Naira and Tevita are discussing a model hole coupled to one RPA mode, with bare pair energy $\Delta$, coupling $K$ and mode energy $\Omega$; $\lambda$ scales the interaction. Panel (a) divides the hole-branch self-energy, truncated at one boson, by its GW value.

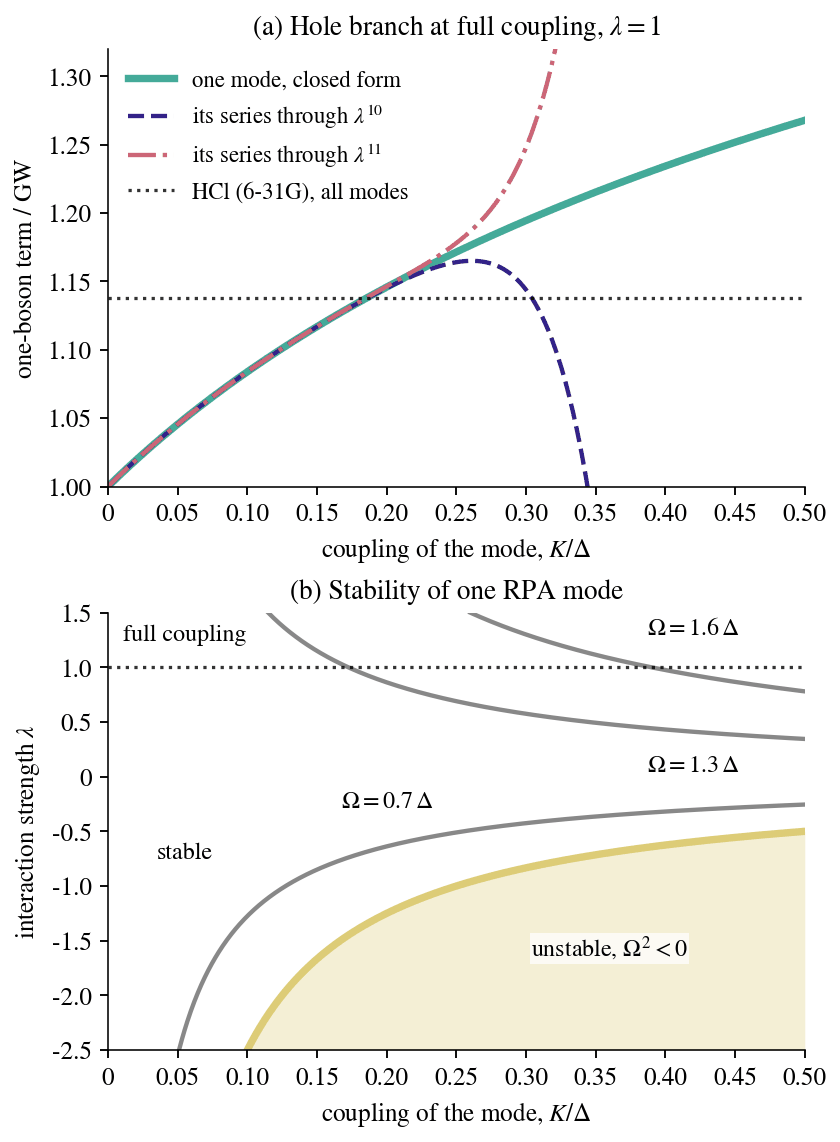

**Naira:** The two series part because they stop too early. With enough terms, they'd follow the teal curve right across (a).

**Tevita:** Go to $\lambda=-1$ in (b) and move right to the yellow edge. Which $K/\Delta$ is that?

**Naira:** About where the broken curves separate. But (a) is at $\lambda=+1$, where the mode is stable.

**Tevita:** A power series converges within a circle around $\lambda=0$. At the edge, $\Omega$ reaches zero as a square root, and that branch point sets the radius in both directions. Beyond that $K/\Delta$, extra terms can't rescue the series at full coupling.

**Naira:** Then I can find the limit for a single mode that mimics HCl. I take $K/\Delta$ where teal meets the dotted line in (a), and carry it down to the yellow edge in (b). I get $\lambda\approx-1.3$.

**Tevita:** So its series converges up to about 1.3 times full coupling. That holds for the stand-in; HCl's many modes, here in the small 6-31G basis, may have another limit.